# From parabolic to spherical states in a ring-shaped Coulomb potential

A Coulomb potential with two angle-dependent inverse-square terms separates in both parabolic and spherical coordinates, so each bound level has two bases. We derive the matrix that connects them. Its entries turn out to be, up to sign, Clebsch–Gordan coefficients at real arguments or, equivalently, normalised Hahn polynomials. At each prompt marked **Predict**, work out an answer before reading on.

## 1. Premises and conventions

We use atomic units, with lengths in bohr and energies in hartree. A spinless, nonrelativistic particle of unit mass moves about a fixed centre with the Hamiltonian

$$H=-\frac12\nabla^2-\frac Zr+\frac{g_1}{r(r+z)}+\frac{g_2}{r(r-z)}. \tag{1}$$

Here $r$ is the distance from the centre and $z=r\cos\theta$. The premises are these.

1. The constants satisfy $Z>0$ and $g_1,g_2\ge0$.
2. The states are bound, with energy $E=-\kappa^2/2$ and $\kappa>0$.
3. Since $H$ does not depend on the azimuth $\varphi$, we work at a fixed integer $m$, and every state carries the factor $e^{im\varphi}/\sqrt{2\pi}$.
4. At the origin and on the $z$ axis, where the separated equations are singular, we keep the solution that stays bounded.

Three non-negative abbreviations will be needed:

$$m_1=\sqrt{m^2+4g_1},\qquad m_2=\sqrt{m^2+4g_2},\qquad s=\frac{m_1+m_2}{2}. \tag{2}$$

They need not be integers. The rising factorial is $(q)_j=q(q+1)\cdots(q+j-1)$, with $(q)_0=1$. Laguerre and Jacobi polynomials have their standard normalisations, which fix the signs of the states, and Clebsch–Gordan coefficients follow the Condon–Shortley convention.

## 2. One equation that serves three coordinates

Both parabolic equations and the radial equation will take the form

$$\frac{d}{dx}\left(x\frac{du}{dx}\right)+\left(\lambda-\frac{p^2}{4x}-\frac x4\right)u=0,\qquad p\ge0. \tag{3}$$

**Predict.** Which factors should be split off at small and at large $x$, and what condition on $\lambda$ will follow?

Near $x=0$ the bounded solution behaves as $x^{p/2}$, and at large $x$ the decaying one contains $e^{-x/2}$. Substituting $u=x^{p/2}e^{-x/2}w$ gives Kummer's equation

$$xw''+(p+1-x)w'+nw=0,\qquad n=\lambda-\frac{p+1}{2}.$$

Its regular solution grows as $e^x$ times a power of $x$ unless the series terminates. A normalisable $u$ therefore requires $n=0,1,2,\dots$, and $w$ is then proportional to the Laguerre polynomial $L_n^p$. We define

$$u_n^p(x)=\sqrt{\frac{n!}{\Gamma(n+p+1)}}\;x^{p/2}e^{-x/2}L_n^p(x),\qquad \lambda=n+\frac{p+1}{2}. \tag{4}$$

Laguerre orthogonality and the recurrence $xL_n^p=(2n+p+1)L_n^p-(n+1)L_{n+1}^p-(n+p)L_{n-1}^p$ give

$$\int_0^\infty u_n^pu_{n'}^p\,dx=\delta_{nn'},\qquad \int_0^\infty x\,(u_n^p)^2dx=2n+p+1. \tag{5}$$

The highest term of $L_n^p$ is $(-x)^n/n!$, so

$$u_n^p(x)=x^{p/2}e^{-x/2}\left[\frac{(-x)^n}{\sqrt{n!\,\Gamma(n+p+1)}}+\text{lower powers of }x\right]. \tag{6}$$

## 3. The parabolic basis

Set $\xi=r+z$ and $\eta=r-z$, so that $r=(\xi+\eta)/2$. The Laplacian and the volume element are

$$\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right)+\frac{\partial_\varphi^2}{\xi\eta},\qquad dV=\frac{\xi+\eta}{4}\,d\xi\,d\eta\,d\varphi.$$

**Predict.** Multiply $(H-E)\Psi=0$ by $-r$. With which term does $g_1$ combine?

The azimuthal term becomes $-rm^2/(2\xi\eta)=-\tfrac14m^2(1/\xi+1/\eta)$, and the two non-central terms become $-g_1/\xi-g_2/\eta$. Thus $g_1$ joins $m^2/4$ in the coefficient of $1/\xi$, and $g_2$ does the same for $1/\eta$. With the abbreviations (2),

$$\left[\partial_\xi\,\xi\,\partial_\xi-\frac{m_1^2}{4\xi}-\frac{\kappa^2\xi}{4}+\partial_\eta\,\eta\,\partial_\eta-\frac{m_2^2}{4\eta}-\frac{\kappa^2\eta}{4}+Z\right]\Psi=0.$$

Divide by $\kappa$ and take a product solution. Each factor obeys (3), one in the variable $\kappa\xi$ with $p=m_1$ and the other in $\kappa\eta$ with $p=m_2$. The two separation constants satisfy $\lambda_1+\lambda_2=Z/\kappa$. Inserting their values from (4), with quantum numbers $n_1$ and $n_2$, gives

$$N=n_1+n_2,\qquad \nu=N+s+1,\qquad \kappa=\frac Z\nu,\qquad E=-\frac{Z^2}{2\nu^2}. \tag{7}$$

By (5), the squared norm of the product is

$$\frac{(2n_1+m_1+1)+(2n_2+m_2+1)}{4\kappa^3}=\frac{\nu}{2\kappa^3}.$$

The normalised parabolic states are therefore

$$\Psi_{n_1n_2}=\sqrt{\frac{2\kappa^3}{\nu}}\;u_{n_1}^{m_1}(\kappa\xi)\,u_{n_2}^{m_2}(\kappa\eta)\,\frac{e^{im\varphi}}{\sqrt{2\pi}}. \tag{8}$$

At fixed $N$ and $m$ there are $N+1$ of them. Two different ones differ in both $n_1$ and $n_2$. In their overlap, the term of $dV$ proportional to $\xi$ vanishes through the $\eta$ integral, and the term proportional to $\eta$ vanishes through the $\xi$ integral. The set is orthonormal.

## 4. The spherical basis

Introduce the dimensionless variables

$$x=2\kappa r,\qquad t=\sin^2\frac\theta2,\qquad 0\le t\le1.$$

Then $\kappa\xi=x(1-t)$, $\kappa\eta=xt$ and $dV=2r^2\,dr\,dt\,d\varphi$. The Hamiltonian becomes

$$H=-\frac{1}{2r^2}\,\partial_r\,r^2\,\partial_r+\frac{\Lambda}{2r^2}-\frac Zr,\qquad \Lambda=\mathbf L^2+\frac{g_1}{1-t}+\frac{g_2}{t},$$

where $\mathbf L$ is the orbital angular momentum. At fixed $m$ we have $\mathbf L^2=-\partial_t\,t(1-t)\,\partial_t+m^2/[4t(1-t)]$. Splitting the last term into partial fractions gives

$$\Lambda=-\partial_t\,t(1-t)\,\partial_t+\frac{m_1^2}{4(1-t)}+\frac{m_2^2}{4t}.$$

**Predict.** Write the eigenvalue of $\Lambda$ as $\ell(\ell+1)$. For $g_1=g_2=0$ the allowed values are $\ell=|m|,|m|+1,\dots$ What replaces $|m|$?

The bounded solutions behave as $t^{m_2/2}$ and $(1-t)^{m_1/2}$ at the two ends. Substituting $t^{m_2/2}(1-t)^{m_1/2}w(t)$ into the eigenvalue equation gives the hypergeometric equation

$$t(1-t)w''+\left[m_2+1-(2s+2)t\right]w'+\left[\ell(\ell+1)-s(s+1)\right]w=0.$$

For a polynomial of degree $k$, the highest power requires $\ell(\ell+1)-s(s+1)=k(k+2s+1)$, which is solved by

$$\ell=k+s,\qquad k\equiv n_\theta=0,1,2,\dots$$

So $s$ replaces $|m|$. We write $k$ for the angular quantum number $n_\theta$ from here on. The polynomial is the Jacobi polynomial $P_k(t)\equiv P_k^{(m_2,m_1)}(1-2t)$. Its series and its Rodrigues formula are

$$P_k(t)=\frac{(m_2+1)_k}{k!}\sum_{j=0}^k\frac{(-k)_j\,(k+2s+1)_j}{(m_2+1)_j\;j!}\,t^j, \tag{9}$$

$$t^{m_2}(1-t)^{m_1}P_k(t)=\frac1{k!}\frac{d^k}{dt^k}\left[t^{k+m_2}(1-t)^{k+m_1}\right]. \tag{10}$$

These polynomials are orthogonal and complete on $[0,1]$ with the weight $t^{m_2}(1-t)^{m_1}$, and their squared norms are

$$h_k=\frac{\Gamma(k+m_1+1)\,\Gamma(k+m_2+1)}{(2k+2s+1)\,k!\,\Gamma(k+2s+1)}. \tag{11}$$

Hence the functions $\Theta_k(t)=h_k^{-1/2}\,t^{m_2/2}(1-t)^{m_1/2}P_k(t)$ form a complete orthonormal set on $[0,1]$.

In the variable $x$ the radial equation reads

$$R''+\frac2xR'+\left[\frac{Z}{\kappa x}-\frac{\ell(\ell+1)}{x^2}-\frac14\right]R=0.$$

Putting $R=x^{-1/2}u$ turns it into (3) with $p=2\ell+1$ and $\lambda=Z/\kappa$. By (4), $Z/\kappa=n_r+\ell+1=n_r+k+s+1$, with $n_r$ a non-negative integer. This is the spectrum (7) with $n_r=N-k$, so the level $N$ contains the values $k=0,\dots,N$.

By (5), the squared norm of $x^{-1/2}u\,\Theta_k$ is $2(2n_r+2\ell+2)/(2\kappa)^3=\nu/(2\kappa^3)$, the same as in the parabolic case. The orthonormal spherical states are

$$\Phi_k=\sqrt{\frac{2\kappa^3}{\nu}}\;x^{-1/2}\,u_{N-k}^{2k+2s+1}(x)\,\Theta_k(t)\,\frac{e^{im\varphi}}{\sqrt{2\pi}}. \tag{12}$$

## 5. Reducing the overlap to one variable

**Predict.** Can a spherical state from another level appear in the expansion of $\Psi_{n_1n_2}$?

Expand $\Psi_{n_1n_2}$ at fixed $r$ in the complete set $\Theta_k$. Each coefficient is a function of $r$ that is bounded, decays at infinity and solves the radial equation with $\ell=k+s$ at the energy of $\Psi_{n_1n_2}$. By Section 4 it vanishes unless $N-k$ is a non-negative integer, and otherwise it is a multiple of the radial function in (12). No other level appears:

$$\Psi_{n_1n_2}=\sum_{k=0}^NW_{n_2k}\,\Phi_k,\qquad W_{n_2k}=\langle\Phi_k|\Psi_{n_1n_2}\rangle. \tag{13}$$

The azimuthal factors cancel in the overlap, so $W$ is real. It connects two orthonormal sets of $N+1$ states and is therefore an orthogonal matrix.

Cancelling the common factors of (8) and (12) turns (13) into

$$u_{n_1}^{m_1}\big(x(1-t)\big)\,u_{n_2}^{m_2}(xt)=\sum_{k=0}^NW_{n_2k}\;x^{-1/2}u_{N-k}^{2k+2s+1}(x)\,\Theta_k(t). \tag{14}$$

**Predict.** Equation (14) holds for every $x$. Which single power of $x$ keeps all $N+1$ unknowns and removes the Laguerre polynomials?

Both sides contain the factor $x^se^{-x/2}t^{m_2/2}(1-t)^{m_1/2}$. After dividing it out, the left side is a polynomial of degree $N$ in $x$. The $k$th term on the right is $x^k$ times a polynomial of degree $N-k$, so every term reaches degree $N$. We therefore compare the coefficients of $x^N$. Define

$$G_{n_2}=n_1!\,n_2!\,\Gamma(n_1+m_1+1)\,\Gamma(n_2+m_2+1),$$

$$F_k=(N-k)!\;\Gamma(N+k+2s+2)\,h_k.$$

By (6), the coefficient on the left is $(-1)^Nt^{n_2}(1-t)^{n_1}/\sqrt{G_{n_2}}$. On the right, $W_{n_2k}$ is multiplied by $(-1)^{N-k}P_k(t)/\sqrt{F_k}$. Cancelling $(-1)^N$ leaves

$$\frac{t^{n_2}(1-t)^{n_1}}{\sqrt{G_{n_2}}}=\sum_{k=0}^N(-1)^k\,W_{n_2k}\,\frac{P_k(t)}{\sqrt{F_k}}. \tag{15}$$

The change of quantum states has become a change of basis among polynomials of degree at most $N$. Since $Z$ does not occur in (15), $W$ is independent of the Coulomb strength.

Multiply (15) by $t^{m_2}(1-t)^{m_1}P_k(t)$ and integrate. Orthogonality selects one term:

$$W_{n_2k}=(-1)^k\sqrt{\frac{F_k}{G_{n_2}}}\;\frac{I}{h_k},\qquad I=\int_0^1t^{n_2+m_2}(1-t)^{n_1+m_1}P_k(t)\,dt. \tag{16}$$

## 6. Evaluating the integral

**Predict.** Insert the Rodrigues formula and integrate by parts $k$ times. Do boundary terms survive when $m_1$ and $m_2$ are not integers?

Every derivative of $t^{k+m_2}(1-t)^{k+m_1}$ of order below $k$ contains the factor $t^{m_2+1}(1-t)^{m_1+1}$, which vanishes at both ends. The boundary terms are zero, and (10) gives

$$I=\frac{(-1)^k}{k!}\int_0^1t^{k+m_2}(1-t)^{k+m_1}\,\frac{d^k}{dt^k}\left[t^{n_2}(1-t)^{n_1}\right]dt.$$

The derivatives now act on integer powers. In Leibniz's rule let $j$ of them act on $t^{n_2}$. Each of the other $k-j$ acts on $(1-t)^{n_1}$ and brings a minus sign:

$$\frac1{k!}\frac{d^k}{dt^k}\left[t^{n_2}(1-t)^{n_1}\right]=\sum_j(-1)^{k-j}\binom{n_2}{j}\binom{n_1}{k-j}t^{n_2-j}(1-t)^{n_1-k+j}.$$

The index runs from $\max(0,k-n_1)$ to $\min(k,n_2)$. Each term leads to Euler's beta integral,

$$\int_0^1t^{n_2+m_2+k-j}(1-t)^{n_1+m_1+j}\,dt=\frac{\Gamma(n_2+m_2+k-j+1)\,\Gamma(n_1+m_1+j+1)}{\Gamma(N+k+2s+2)}.$$

The denominator does not depend on $j$. Writing out the binomial coefficients, we obtain $I=n_1!\,n_2!\,S/\Gamma(N+k+2s+2)$, where

$$S=\sum_j\frac{(-1)^j\,\Gamma(n_1+m_1+j+1)\,\Gamma(n_2+m_2+k-j+1)}{j!\,(k-j)!\,(n_2-j)!\,(n_1-k+j)!}. \tag{17}$$

Insert this into (16), together with $F_k$, $G_{n_2}$ and (11). The result is

$$W_{n_2k}=(-1)^kA\,S, \tag{18}$$

where $A$ is the positive root of

$$A^2=\frac{(2k+2s+1)\,(N-k)!\;n_1!\,n_2!\,k!\;\Gamma(k+2s+1)}{\Gamma(N+k+2s+2)\,\Gamma(k+m_1+1)\,\Gamma(k+m_2+1)\,\Gamma(n_1+m_1+1)\,\Gamma(n_2+m_2+1)}.$$

## 7. Recognising the Clebsch–Gordan coefficient

For su(2) angular momenta $a$ and $b$ with projections $\alpha$ and $\beta$, coupled to $c$ with projection $\gamma=\alpha+\beta$, Racah's formula can be written

$$\langle a\alpha,b\beta|c\gamma\rangle=(-1)^{a-\alpha}K\sum_j\frac{(-1)^j\,(a+\alpha+j)!\,(b+c-\alpha-j)!}{j!\,(c-\gamma-j)!\,(a-\alpha-j)!\,(b-c+\alpha+j)!}, \tag{19}$$

where $K$ is the positive root of

$$K^2=\frac{(2c+1)\,(a+b-c)!\,(a-\alpha)!\,(b-\beta)!\,(c-\gamma)!\,(c+\gamma)!}{(a+b+c+1)!\,(a-b+c)!\,(b-a+c)!\,(a+\alpha)!\,(b+\beta)!}.$$

The sum covers the integers $j$ for which no factorial in its denominator has a negative argument.

**Predict.** Read $q!$ as $\Gamma(q+1)$ and compare (19) with (17) and (18). What must $a$, $\alpha$, $b$, $\beta$ and $c$ be?

The sums agree in form if $a-\alpha=n_2$, $a+\alpha=n_1+m_1$ and $c-\gamma=k$. The prefactors then suggest $b-\beta=n_1$ and $b+\beta=n_2+m_2$. These five equations and $\gamma=\alpha+\beta$ have the solution

$$a=\frac{N+m_1}{2},\qquad \alpha=a-n_2,\qquad b=\frac{N+m_2}{2},\qquad \beta=b-n_1,$$

$$\gamma=\frac{m_1+m_2}{2},\qquad c=n_\theta+\frac{m_1+m_2}{2}=\ell. \tag{20}$$

To prove the match, evaluate every remaining combination in (19).

| Combination | Value under (20) |
|---|---|
| $b+c-\alpha$ | $n_2+m_2+k$ |
| $b-c+\alpha$ | $n_1-k$ |
| $2c+1$ | $2k+2s+1$ |
| $c+\gamma$ | $k+2s$ |
| $a+b-c$ | $N-k$ |
| $a+b+c+1$ | $N+k+2s+1$ |
| $a-b+c$ | $k+m_1$ |
| $b-a+c$ | $k+m_2$ |

The first two rows turn the sum in (19) into $S$, and the others turn $K$ into $A$. The coefficient (19) thus equals $(-1)^{n_2}AS$, and comparison with (18) gives the main result:

$$\boxed{\,W_{n_2n_\theta}=(-1)^{n_2+n_\theta}\,\langle a\alpha,b\beta|c\gamma\rangle\,} \tag{21}$$

It holds under premises 1–4, with the signs fixed by (8) and (12), for $0\le n_2\le N$ and $0\le n_\theta\le N$.

**Predict.** If $m_1$ is irrational, $2a$ is not an integer. Why does the right side of (21) still make sense?

The limits of the sum are set by $a-\alpha=n_2$, $c-\gamma=k$ and $b-c+\alpha=n_1-k$, which remain integers for all $m_1$ and $m_2$. The sum stays finite, and every gamma function in it and in $K$ has a positive argument. This defines the continuation to real arguments: keep those integers fixed and replace the factorials in (19) by gamma functions. When $m_1$ and $m_2$ are integers, (21) is an ordinary su(2) coefficient. In particular, $g_1=g_2=0$ gives the Coulomb problem, with $a=b=(\nu-1)/2$ and $\nu$ the principal quantum number.

## 8. The Hahn polynomial

A second form of $W$ follows from reading (15) backwards. Since $W$ is orthogonal, its inverse is its transpose, and

$$(-1)^k\frac{P_k(t)}{\sqrt{F_k}}=\sum_{n_2=0}^NW_{n_2k}\,\frac{t^{n_2}(1-t)^{N-n_2}}{\sqrt{G_{n_2}}}. \tag{22}$$

The polynomials $t^{n_2}(1-t)^{N-n_2}$ are linearly independent, because division by $(1-t)^N$ turns them into distinct powers of $t/(1-t)$. We can therefore read off $W$ once $P_k$ is written in this basis.

**Predict.** The series (9) contains plain powers $t^j$. How can each be rewritten in the required basis without an integral?

Multiply it by $1=[t+(1-t)]^{N-j}$ and use the binomial theorem:

$$t^j=\sum_{n_2=j}^N\binom{N-j}{n_2-j}t^{n_2}(1-t)^{N-n_2}=\sum_{n_2=0}^N\binom{N}{n_2}\frac{(-n_2)_j}{(-N)_j}\,t^{n_2}(1-t)^{N-n_2}.$$

The second form uses $(-n_2)_j/(-N)_j=n_2!\,(N-j)!/[(n_2-j)!\,N!]$ for $n_2\ge j$, and $(-n_2)_j=0$ for $n_2<j$. Insert it into (9) and exchange the two finite sums:

$$P_k(t)=\frac{(m_2+1)_k}{k!}\sum_{n_2=0}^N\binom N{n_2}Q_k(n_2)\,t^{n_2}(1-t)^{N-n_2},$$

$$Q_k(n_2)=\sum_{j=0}^k\frac{(-k)_j\,(k+2s+1)_j\,(-n_2)_j}{(m_2+1)_j\,(-N)_j\;j!}={}_3F_2\!\left(\begin{matrix}-k,\;k+m_1+m_2+1,\;-n_2\\ m_2+1,\;-N\end{matrix};1\right). \tag{23}$$

The sum stops at $j=k\le N$, so $(-N)_j$ does not vanish in it. Equation (23) is the definition of the Hahn polynomial $Q_k(n_2;m_2,m_1,N)$, which has degree $k$ in $n_2$. Comparing coefficients in (22) gives

$$\boxed{\,W_{n_2k}=(-1)^k\sqrt{\frac{G_{n_2}}{F_k}}\;\frac{(m_2+1)_k}{k!}\binom N{n_2}\,Q_k(n_2;m_2,m_1,N)\,} \tag{24}$$

Equations (21) and (24) describe the same overlap, so the continued Clebsch–Gordan coefficient is a normalised Hahn polynomial up to sign. Inserting (24) into $\sum_{n_2}W_{n_2k}W_{n_2k'}=\delta_{kk'}$ gives

$$\sum_{n_2=0}^N\frac{\Gamma(n_1+m_1+1)\,\Gamma(n_2+m_2+1)}{n_1!\;n_2!}\,Q_k(n_2)\,Q_{k'}(n_2)=F_k\left[\frac{k!}{N!\,(m_2+1)_k}\right]^2\delta_{kk'}.$$

The orthonormality of the spherical states is thus the discrete orthogonality of the Hahn polynomials.

## 9. The Hartmann ring at $N=1$ and $N=2$

The Hartmann model of benzene places one electron in the potential

$$V=D\left(\frac{r_0^2}{r^2\sin^2\theta}-\frac{2r_0}{r}\right),\qquad D>0,\quad r_0>0.$$

Since $\sin^2\theta\le1$, we have $V\ge D(r_0/r-1)^2-D\ge-D$. The minimum $-D$ is reached on the circle $r=r_0$, $\theta=\pi/2$, so $r_0$ is the ring radius and $D$ the well depth.

For $g_1=g_2=g$ the non-central terms in (1) add up to $2g/(r^2\sin^2\theta)$. The ring is therefore the case $Z=2Dr_0$, $g=Dr_0^2/2$, and

$$m_1=m_2=s=\mu,\qquad \mu=\sqrt{m^2+2Dr_0^2}.$$

**Predict.** This potential is even in $z$. What does that imply for the rows of $W$?

The reflection $z\to-z$ exchanges $\xi$ with $\eta$, and hence $n_1$ with $n_2$. It also sends $t$ to $1-t$, which by (10) multiplies $\Phi_k$ by $(-1)^k$. Therefore $W_{N-n_2,k}=(-1)^kW_{n_2k}$, and a state with $n_1=n_2$ contains no odd $k$.

From (23), $Q_0=1$ and $Q_1=1-2n_2/N$. In the following values of $G_{n_2}$ and $F_k$ we drop the common factor $\Gamma(\mu+1)^2$, which cancels in (24).

For $N=1$ we have $G_0=G_1=\mu+1$, $F_0=2(\mu+1)$ and $F_1=2(\mu+1)^3$. With rows labelled by $n_2$ and columns by $k$, both counted from zero,

$$W^{(N=1)}=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}. \tag{25}$$

This matrix does not depend on the ring parameters.

For $N=2$ the ingredients are

$$G_0=G_2=2(\mu+1)(\mu+2),\qquad G_1=(\mu+1)^2,$$

$$F_0=4(\mu+1)(2\mu+3),\qquad F_1=4(\mu+1)^3(\mu+2),\qquad F_2=(\mu+1)^2(\mu+2)^3(2\mu+3).$$

The polynomial $Q_2$ takes the values $1$, $-(\mu+2)/(\mu+1)$ and $1$ at $n_2=0,1,2$. Equation (24) gives

$$W^{(N=2)}=\begin{pmatrix}w_+/\sqrt2&-1/\sqrt2&w_-/\sqrt2\\ w_-&0&-w_+\\ w_+/\sqrt2&1/\sqrt2&w_-/\sqrt2\end{pmatrix},\qquad w_+^2=\frac{\mu+2}{2\mu+3},\quad w_-^2=\frac{\mu+1}{2\mu+3}, \tag{26}$$

with $w_\pm>0$. Each row has unit length because $w_+^2+w_-^2=1$.

**Predict.** Does a stronger ring term raise or lower the weight of $k=0$ in the state $n_1=n_2=1$?

That weight is $w_-^2=\tfrac12-1/(4\mu+6)$. It rises with $\mu$ and tends to $1/2$ from below.

### Numerical illustration

Take an assumed ring radius of 2.5 bohr (1.32 Å) and an assumed well depth of 0.5 hartree (13.6 eV), and choose $m$ = 1. The numbers that follow belong to this model and are not measured properties of benzene. The parameters give $Z$ = 2.50 and $\mu$ = 2.6926.

The level $N=1$ has $\nu$ = 4.6926 and, by (7), the energy −3.86 eV. The labels (20) are $a=b$ = 1.8463 and $\gamma=\mu$, with $c$ = 2.6926 or 3.6926. All four overlaps have the magnitude 0.7071, with the signs shown in (25).

The level $N=2$ has $\nu$ = 5.6926 and the energy −2.62 eV. Here $a=b$ = 2.3463, and $k=0,1,2$ correspond to $c$ = 2.6926, 3.6926 and 4.6926. The finite sum (18) gives the following overlaps, which agree with (26).

| $(n_1,n_2)$ | $\alpha$ | $\beta$ | $k=0$ | $k=1$ | $k=2$ |
|---|---|---|---|---|---|
| $(2,0)$ | 2.3463 | 0.3463 | 0.5290 | -0.7071 | 0.4692 |
| $(1,1)$ | 1.3463 | 1.3463 | 0.6636 | 0 | -0.7481 |
| $(0,2)$ | 0.3463 | 2.3463 | 0.5290 | 0.7071 | 0.4692 |

In the state $(1,1)$, a measurement of $\Lambda$ yields $c(c+1)$ = 9.94 with probability 0.440 and 26.7 with probability 0.560. The first probability exceeds the value $2/5$ that (26) gives for the Coulomb problem with the same $m$, where $\mu=1$.

The figure compares the probabilities $w_-^2$ of $k=0$ and $w_+^2$ of $k=2$ in the state $n_1=n_2=1$ as functions of $\mu$, with the Coulomb value $\mu=1$ and the assumed ring, $\mu$ = 2.6926, marked. They start from $1/3$ and $2/3$ at $\mu=0$ and approach $1/2$ from opposite sides. A stronger ring term thus evens out the mixture, but $k=2$ always remains the more probable outcome.

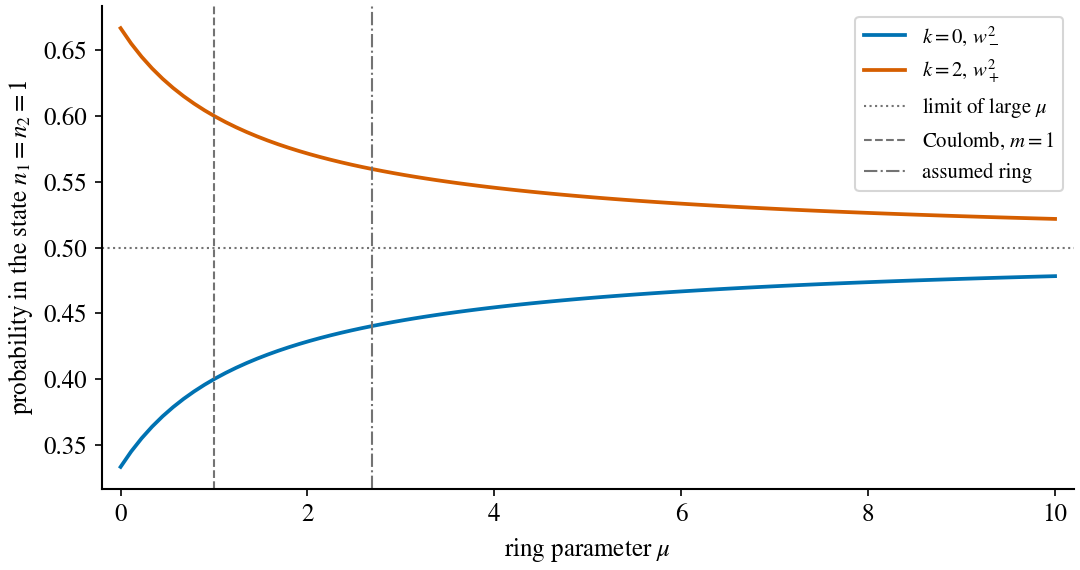

**Predict.** The coefficients came from the highest power of $x$ in (14). Will they reproduce the parabolic state at a finite $x$, where the lower powers contribute?

They must, because (13) established the expansion with constant coefficients before any power was singled out. Take $x$ = 6 and $t$ = 0.25, which for $N=2$ is the point at $r$ = 6.83 bohr and $\theta$ = 60°. The three spherical functions on the right of (14) have the values -0.03815, 0.19207 and 0.06707. Weighted with the first row of the table, they add up to -0.12452. The product $u_2^\mu\big(x(1-t)\big)\,u_0^\mu(xt)$ on the left, evaluated directly from (4), is -0.12452.